# Appendix. The Dirac–Coulomb $1s_{1/2}$ state in momentum space

An electron of mass $m$ moves in the potential $V=-\zeta/r$ of a fixed point nucleus of charge number $Z$. Here $\zeta=Z\alpha$, with $\alpha$ the fine-structure constant, and $0<\zeta<1$. The electron obeys the one-particle Dirac equation $H\psi=E\psi$, with

$$
H=\boldsymbol\alpha\cdot\mathbf p+\beta m+V,\qquad
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},
$$

where $\boldsymbol\sigma$ denotes the Pauli matrices. The formulas use $\hbar=c=1$, and $E$ includes the rest energy. A bound state is normalised to one and is required to have a finite expectation value of $1/r$. Its momentum-space wavefunction is

$$
\phi(\mathbf p)=(2\pi)^{-3/2}\int e^{-i\mathbf p\cdot\mathbf r}\,\psi(\mathbf r)\,d^3r .
$$

The upper and lower two-spinors are called the large and the small component. All results below hold under these premises.

## Problem 1. The state in position space

The $1s_{1/2}$ state has $j=1/2$, even parity and no radial node. With a constant unit two-spinor $\chi$, write it as

$$
\psi(\mathbf r)=\frac{1}{\sqrt{4\pi}}\begin{pmatrix}G(r)\,\chi\\ iF(r)\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi\end{pmatrix},\qquad
G=Nr^{\gamma-1}e^{-\lambda r},\qquad F=\eta G. \tag{1}
$$

Determine $\gamma$, $\eta$, $\lambda$, $E$ and $N>0$. Find the weights of the two components and the averages $\langle r^{-1}\rangle$ and $\langle r^{-2}\rangle$.

**Solution.** The operator $\boldsymbol\sigma\cdot\mathbf p$ turns $G\chi$ into $-iG'\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi$. The vector field $F\hat{\mathbf r}$ has divergence $F'+2F/r$ and no curl, so the same operator turns $F\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi$ into $-i(F'+2F/r)\chi$. The Dirac equation therefore reduces to

$$
G'=-\Big(E+m+\frac{\zeta}{r}\Big)F,\qquad
F'+\frac{2F}{r}=\Big(E-m+\frac{\zeta}{r}\Big)G .
$$

Insert (1) and compare the terms in $1/r$ and the constant terms separately:

$$
1-\gamma=\eta\zeta,\qquad \eta(1+\gamma)=\zeta,\qquad
\lambda=\eta(E+m),\qquad \eta\lambda=m-E .
$$

The first two relations give $\gamma^2=1-\zeta^2$. The integrand of $\langle r^{-1}\rangle$ behaves as $r^{2\gamma-1}$ at the origin, which selects the positive root. Then $\eta^2=(1-\gamma)/(1+\gamma)$, and the last two relations give $E=m(1-\eta^2)/(1+\eta^2)$. Hence

$$
\gamma=\sqrt{1-\zeta^2},\qquad \eta=\frac{\zeta}{1+\gamma},\qquad E=\gamma m,\qquad \lambda=\zeta m. \tag{2}
$$

The condition $\int_0^\infty(G^2+F^2)r^2dr=1$, with $1+\eta^2=2/(1+\gamma)$, fixes

$$
N^2=\frac{(1+\gamma)(2\lambda)^{2\gamma+1}}{2\,\Gamma(2\gamma+1)}. \tag{3}
$$

The large component has the weight $1/(1+\eta^2)=(1+\gamma)/2$ and the small one the weight $(1-\gamma)/2$. The radial probability density is proportional to $r^{2\gamma}e^{-2\lambda r}$, so the averages are ratios of gamma functions:

$$
\langle r^{-1}\rangle=\frac{\lambda}{\gamma},\qquad
\langle r^{-2}\rangle=\frac{2\lambda^2}{\gamma(2\gamma-1)}. \tag{4}
$$

The second of these requires $\gamma>1/2$.

## Problem 2. Reduction to radial transforms

Carry out the angular integration in $\phi(\mathbf p)$, and express the momentum density $n(p)=\phi^\dagger\phi$ through two radial functions.

**Solution.** In terms of the spherical Bessel functions $j_0(z)=\sin z/z$ and $j_1(z)=-j_0'(z)=\sin z/z^2-\cos z/z$, the angular integrals are

$$
\int e^{-i\mathbf p\cdot\mathbf r}\,d\Omega_r=4\pi j_0(pr),\qquad
\int \hat{\mathbf r}\,e^{-i\mathbf p\cdot\mathbf r}\,d\Omega_r=-4\pi i\,j_1(pr)\,\hat{\mathbf p}.
$$

The first follows by taking the polar axis along $\mathbf p$, and the second is obtained from its gradient with respect to $\mathbf p$. The factor $-i$ cancels the factor $i$ in (1), which leaves

$$
\phi(\mathbf p)=\frac{1}{\sqrt{4\pi}}\begin{pmatrix}g(p)\,\chi\\ f(p)\,\boldsymbol\sigma\cdot\hat{\mathbf p}\,\chi\end{pmatrix}
$$

with the real functions

$$
g(p)=\sqrt{\frac2\pi}\int_0^\infty j_0(pr)\,G\,r^2dr,\qquad
f(p)=\sqrt{\frac2\pi}\int_0^\infty j_1(pr)\,F\,r^2dr. \tag{5}
$$

Since $(\boldsymbol\sigma\cdot\hat{\mathbf p})^2=1$, the density is

$$
n(p)=\frac{g^2+f^2}{4\pi}.
$$

It depends neither on the direction of $\mathbf p$ nor on $\chi$. Parseval's theorem, applied to each component, carries over the weights of Problem 1:

$$
\int_0^\infty g^2p^2dp=\frac{1+\gamma}{2},\qquad
\int_0^\infty f^2p^2dp=\frac{1-\gamma}{2}. \tag{6}
$$

## Problem 3. The two components in closed form

Evaluate the transforms (5) in terms of $x=p/\lambda$ and $\theta=\arctan x$, and find their behaviour at small momentum.

**Solution.** Both follow from Euler's integral, which for $s>0$ and real $x$ reads

$$
\int_0^\infty t^{s-1}e^{-(1-ix)t}\,dt=\frac{\Gamma(s)}{(1-ix)^{s}}
=\frac{\Gamma(s)\,e^{is\theta}}{(1+x^2)^{s/2}}. \tag{7}
$$

Put $t=\lambda r$. The integral for $g$ contains $x^{-1}t^{\gamma}e^{-t}\sin xt$, and the imaginary part of (7) with $s=\gamma+1$ gives

$$
g(p)=\sqrt{\frac2\pi}\,N\,\Gamma(\gamma+1)\,
\frac{\sin[(\gamma+1)\arctan(p/\lambda)]}{p\,(\lambda^2+p^2)^{(\gamma+1)/2}}. \tag{8}
$$

The integral for $f$ has two terms, $x^{-2}t^{\gamma-1}e^{-t}\sin xt$ and $-x^{-1}t^{\gamma}e^{-t}\cos xt$, each of which is integrable. They call for the imaginary part of (7) with $s=\gamma$ and the real part with $s=\gamma+1$. Using $\Gamma(\gamma)=\Gamma(\gamma+1)/\gamma$, both components take the form

$$
g=C\lambda^{-3/2}u(x),\qquad f=C\lambda^{-3/2}v(x),
$$

where

$$
u=\frac{\sin[(\gamma+1)\theta]}{x\,(1+x^2)^{(\gamma+1)/2}},\qquad
v=\eta\left[\frac{\sin\gamma\theta}{\gamma x^2(1+x^2)^{\gamma/2}}
-\frac{\cos[(\gamma+1)\theta]}{x\,(1+x^2)^{(\gamma+1)/2}}\right]. \tag{9}
$$

The common factor is $C=\sqrt{2/\pi}\,\Gamma(\gamma+1)N\lambda^{-\gamma-1/2}$. With (3) and Legendre's duplication formula it becomes

$$
C^2=\frac{2(1+\gamma)\,\Gamma(\gamma+1)}{\sqrt\pi\,\Gamma(\gamma+\tfrac12)}. \tag{10}
$$

The density is thus described by one dimensionless function $w$:

$$
n(p)=\frac{w(x)}{4\pi\lambda^3},\qquad w=C^2(u^2+v^2),\qquad \int_0^\infty w\,x^2dx=1. \tag{11}
$$

For small $x$, insert $j_0(z)=1+O(z^2)$ and $j_1(z)=z/3+O(z^3)$ in (5). This gives

$$
u=\gamma+1+O(x^2),\qquad v=\tfrac13\eta(\gamma+1)(\gamma+2)\,x+O(x^3).
$$

The small component vanishes at $p=0$, and $w(0)=C^2(\gamma+1)^2$ is finite and positive.

## Problem 4. The power-law tail

(a) Find the first two terms of $u$, $v$ and $w$ at large $x$. (b) Take the nonrelativistic limit $\zeta\to0$ at fixed $x$, and show how its $p^{-4}$ tail is related to the result of (a).

**Solution.** (a) For $x>1$ the binomial series gives

$$
(1-ix)^{-s}=e^{i\pi s/2}\,x^{-s}\Big(1+\frac ix\Big)^{-s}
=e^{i\pi s/2}\,x^{-s}\Big[1-\frac{is}{x}+O(x^{-2})\Big].
$$

Take the same real and imaginary parts as in Problem 3, and use $\eta(1+\gamma)=\zeta$ in the leading term of $v$. The result is

$$
\begin{aligned}
u&=x^{-\gamma-2}\Big[a+\frac{(\gamma+1)\sin(\pi\gamma/2)}{x}+O(x^{-2})\Big],\\
v&=x^{-\gamma-2}\Big[b-\frac{\eta(\gamma+2)\cos(\pi\gamma/2)}{x}+O(x^{-2})\Big],
\end{aligned} \tag{12}
$$

with

$$
a=\cos\frac{\pi\gamma}{2},\qquad b=\frac{\zeta}{\gamma}\sin\frac{\pi\gamma}{2}.
$$

Both coefficients are positive for $0<\gamma<1$. Both components therefore fall as $p^{-(\gamma+2)}$, and their ratio tends to the constant

$$
\lim_{p\to\infty}\frac fg=\frac ba=\frac{\zeta}{\gamma}\tan\frac{\pi\gamma}{2}.
$$

In (8) the leading term is $\sqrt{2/\pi}\,N\Gamma(\gamma+1)\,a\,p^{-\gamma-2}$. It is fixed by the amplitude and the exponent of $Nr^{\gamma-1}$, the singular behaviour of $G$ at the nucleus.

Squaring and adding the two lines of (12), with $\eta\zeta=1-\gamma$ in the cross terms, gives the tail of the density:

$$
w=A\,x^{-2\gamma-4}\Big[1+\frac dx+O(x^{-2})\Big], \tag{13}
$$

$$
A=C^2(a^2+b^2),\qquad d=\frac{2(\gamma^2+\gamma-1)\sin\pi\gamma}{\gamma\,(a^2+b^2)}.
$$

(b) As $\zeta\to0$, one has $\gamma\to1$, $\eta/\zeta\to1/2$ and $C^2\to8/\pi$. With $\sin2\theta=2x/(1+x^2)$ and $\cos2\theta=(1-x^2)/(1+x^2)$, the functions (9) tend to

$$
u\to\frac{2}{(1+x^2)^2},\qquad \frac v\eta\to\frac{2x}{(1+x^2)^2}.
$$

To leading order in $\zeta$, therefore, $f/g=\zeta x/2=p/2m$. The small component drops out of the density, whose limit is

$$
w_0(x)=\frac{32}{\pi(1+x^2)^4}. \tag{14}
$$

The nonrelativistic amplitude falls as $p^{-4}$ and its density as $p^{-8}$.

The exponent $\gamma+2$ tends to 3, but the coefficients of that power vanish in the limit: $1-\gamma\simeq\zeta^2/2$ gives $a\simeq\pi\zeta^2/4$ and $b\simeq\zeta$. The $p^{-4}$ law comes from the second term of $u$ in (12), which tends to $2x^{-4}$. The two displayed terms of $u$ are equal at

$$
x_c=(\gamma+1)\tan\frac{\pi\gamma}{2}, \tag{15}
$$

which grows as $8/(\pi\zeta^2)$ for small $\zeta$. The limits $\zeta\to0$ and $x\to\infty$ thus do not commute. The product $x^4u$ tends to 2 if $\zeta\to0$ is taken first, whereas it grows without bound with $x$ at any fixed $\zeta>0$.

## Problem 5. Moments of the momentum

(a) Decide which moments $\langle p^k\rangle$ exist. (b) Calculate $\langle p^2\rangle$ and relate its divergence to the tail. (c) Derive a sum rule that is sensitive to the relative sign of $f$ and $g$.

**Solution.** (a) By (11),

$$
\langle p^k\rangle=\lambda^k\int_0^\infty x^{k+2}\,w\,dx .
$$

The integrand behaves as $x^{k+2}$ at the origin and, by (13), as $x^{k-2\gamma-2}$ at infinity, with nonzero coefficients at both ends. The moment is therefore finite if and only if

$$
-3<k<2\gamma+1 .
$$

For $w_0$ the corresponding range is $-3<k<5$. In the Dirac state $\langle p\rangle$ is finite and $\langle p^3\rangle$ is infinite throughout $0<\zeta<1$. The second moment is finite if and only if $\gamma>1/2$, that is, $\zeta<\sqrt3/2$. At $\gamma=1/2$ it diverges logarithmically.

(b) Let $\gamma>1/2$. By Parseval's theorem, $\langle p^2\rangle=\int\sum_i|\partial_i\psi|^2d^3r$. In the small component the derivative also acts on $\hat{\mathbf r}$, and $\sum_{i,j}(\partial_i\hat r_j)^2=2/r^2$. Hence

$$
\langle p^2\rangle=\int_0^\infty\Big(G'^2+F'^2+\frac{2F^2}{r^2}\Big)r^2dr .
$$

Both $G$ and $F$ have the logarithmic derivative $-\lambda-(1-\gamma)/r$, and $2F^2=(1-\gamma)(G^2+F^2)$. It follows that

$$
\langle p^2\rangle=\lambda^2+2\lambda(1-\gamma)\langle r^{-1}\rangle+(1-\gamma)(2-\gamma)\langle r^{-2}\rangle ,
$$

and inserting (4) gives

$$
\langle p^2\rangle=\lambda^2\,\frac{2-\gamma}{\gamma(2\gamma-1)}. \tag{16}
$$

The factor multiplying $\lambda^2$ tends to 1 in the nonrelativistic limit. As $\gamma\to1/2$ from above, it diverges as $3/(2\gamma-1)$.

The tail gives the same pole. The leading term of (13) contributes $A/(2\gamma-1)$ to $\int_1^\infty x^4w\,dx$, while the remainder stays finite at $\gamma=1/2$. There $C^2=3/2$, $a^2=1/2$ and $b^2=3/2$, so that $A=3$.

(c) The weights (6) give $\langle\beta\rangle=\gamma$, so $m\langle\beta\rangle=E$. The expectation value of the Dirac equation then reduces to $\langle\boldsymbol\alpha\cdot\mathbf p\rangle=\zeta\langle r^{-1}\rangle$. In momentum space $\phi^\dagger\boldsymbol\alpha\cdot\mathbf p\,\phi=2pgf/4\pi$, and with (4)

$$
2\int_0^\infty g f\,p^3dp=\frac{\zeta\lambda}{\gamma}.
$$

The integrand falls as $p^{-2\gamma-1}$, so this sum rule holds for all $0<\zeta<1$.

## Problem 6. Integrated tails

Find the large-$X$ behaviour of the probability $W(X)$ that $p>X\lambda$, and of the contribution $\lambda^2M(X)$ of these momenta to $\langle p^2\rangle$. Find also the distribution $J(q)$ of one Cartesian component, $p_z=q$, and its tail.

**Solution.** Integration of the leading term of (13) gives

$$
W(X)=\int_X^\infty x^2w\,dx\simeq\frac{A\,X^{-2\gamma-1}}{2\gamma+1},\qquad
M(X)=\int_X^\infty x^4w\,dx\simeq\frac{A\,X^{1-2\gamma}}{2\gamma-1}, \tag{17}
$$

where the second formula requires $\gamma>1/2$. By (13), the relative corrections are $O(1/X)$.

The distribution $J(q)$ is the integral of $n$ over the plane $p_z=q$. In that plane $p^2=q^2+p_\perp^2$, so the area element is $2\pi p_\perp dp_\perp=2\pi p\,dp$, and

$$
J(q)=\frac{1}{2\lambda}\int_{|q|/\lambda}^\infty x\,w\,dx
\simeq\frac{A}{4(\gamma+1)\lambda}\Big(\frac{|q|}{\lambda}\Big)^{-2\gamma-2}, \tag{18}
$$

where the last form applies for $|q|\gg\lambda$. The same integral over (14) gives the nonrelativistic distribution

$$
J_0(q)=\frac{8}{3\pi\lambda\,(1+q^2/\lambda^2)^3},
$$

which falls as $q^{-6}$.

## Problem 7. The K-shell momentum density of lead

Model the K shell of lead, $Z=82$, by two independent electrons in the unscreened field of a fixed point nucleus. Calculate the momentum density, its tail, the root-mean-square momentum and the weight of the high momenta. Compare each with the nonrelativistic result for the same $\lambda$. All numbers are those of this model.

**Solution.** The two electrons occupy the states (1) with orthogonal spinors $\chi$. The one-particle density of their Slater determinant is the sum of the two orbital densities, so

$$
n_K(p)=2n(p)=\frac{w(p/\lambda)}{2\pi\lambda^3},\qquad \int n_K\,d^3p=2 .
$$

*Parameters.* Equation (2) gives $\zeta=0.5984$, $\gamma=0.8012$ and $\eta=0.3322$. With $c$ restored, the momentum scale is $\lambda=$ 305.8 keV/$c$. From (10), (12) and (13),

$$
C^2=2.110,\qquad a=0.3072,\qquad b=0.7107,\qquad A=1.265,\qquad d=1.08.
$$

*Density.* At zero momentum, $n_K=$ 38.1 $(\mathrm{MeV}/c)^{-3}$, which is 0.672 times the nonrelativistic value. The table follows from (9), (11) and (14). Its last three columns give the ratio to the nonrelativistic density, the share of the small component in the density, and the ratio to the leading term of (13).

| $x$ | $p$ (MeV/$c$) | $n_K$ in $(\mathrm{MeV}/c)^{-3}$ | $w/w_0$ | $v^2/(u^2+v^2)$ | $w\,x^{2\gamma+4}/A$ |
|---|---|---|---|---|---|
| 0.5 | 0.153 | 17.7 | 0.762 | 0.0229 | 0.0517 |
| 1 | 0.306 | 3.58 | 1.01 | 0.0811 | 0.508 |
| 2 | 0.612 | 0.174 | 1.92 | 0.228 | 1.20 |
| 5 | 1.53 | 0.00105 | 8.46 | 0.515 | 1.23 |
| 10 | 3.06 | 1.97 × 10⁻⁵ | 36.1 | 0.673 | 1.12 |
| 100 | 30.6 | 4.44 × 10⁻¹¹ | 7840 | 0.827 | 1.01 |

The Dirac density starts below the nonrelativistic one and crosses it at $x=0.984$. At large $x$ their ratio grows as $(\pi A/32)\,x^{4-2\gamma}$. The distribution of $p_z$ is also lowered at its centre: (18) gives $2J(0)=$ 4.67 $(\mathrm{MeV}/c)^{-1}$ for the shell, against $2J_0(0)=$ 5.55 $(\mathrm{MeV}/c)^{-1}$.

*Tail.* The amplitudes fall with the exponent $\gamma+2=2.801$ instead of 4, and the density with the exponent $2\gamma+4=5.602$ instead of 8. By (15), the first term of the large component in (12) exceeds the second beyond $x_c=5.58$. In the last row of the table, the ratio to the leading term agrees with $1+d/x=1.01$.

The small component holds 9.94 % of the total probability. It equals the large component at $x=4.75$, or $p=$ 1.45 MeV/$c$, and $f/g$ tends to $b/a=2.31$. It therefore supplies the greater part of the asymptotic density, namely $b^2/(a^2+b^2)=$ 84.3 %.

Where does the Dirac density leave the nonrelativistic one, and which component carries it there? The figure shows $w$, its parts $C^2u^2$ and $C^2v^2$, and $w_0$ against $x$ on logarithmic axes for $Z=82$. The two densities stay close up to their crossing at $x=0.984$; beyond it $w$ approaches a line of slope $-5.602$ and $w_0$ one of slope $-8$, and from $x=4.75$ on the small component is the greater part of $w$.

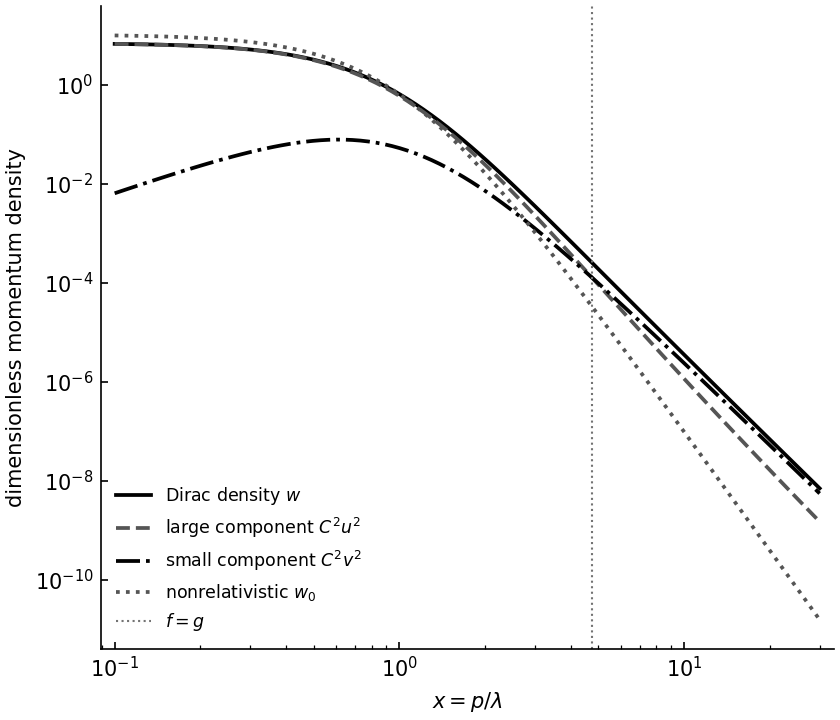

*Second moment.* Since $\gamma>1/2$, (16) applies and gives $\langle p^2\rangle=2.48\,\lambda^2$. The root-mean-square momentum is 482 keV/$c$, against the nonrelativistic 306 keV/$c$. Moments of order $k\ge2\gamma+1=2.602$ are infinite.

*Weight of the high momenta.* The condition $p>mc$ corresponds to $X=1/\zeta$. Numerical integration in (17) gives a probability of 15.5 % per electron, against 6.55 % for $w_0$. For $X=10$, that is, above 3.06 MeV/$c$, the probability is 0.00132, against 1.98 × 10⁻⁵ for $w_0$; the asymptotic form in (17) gives 0.00121. For the same threshold $M=0.547$, and its asymptotic form gives 0.525. In this model of the lead K shell, momenta above 3.06 MeV/$c$ thus carry 0.132 % of the probability and 22.0 % of $\langle p^2\rangle$.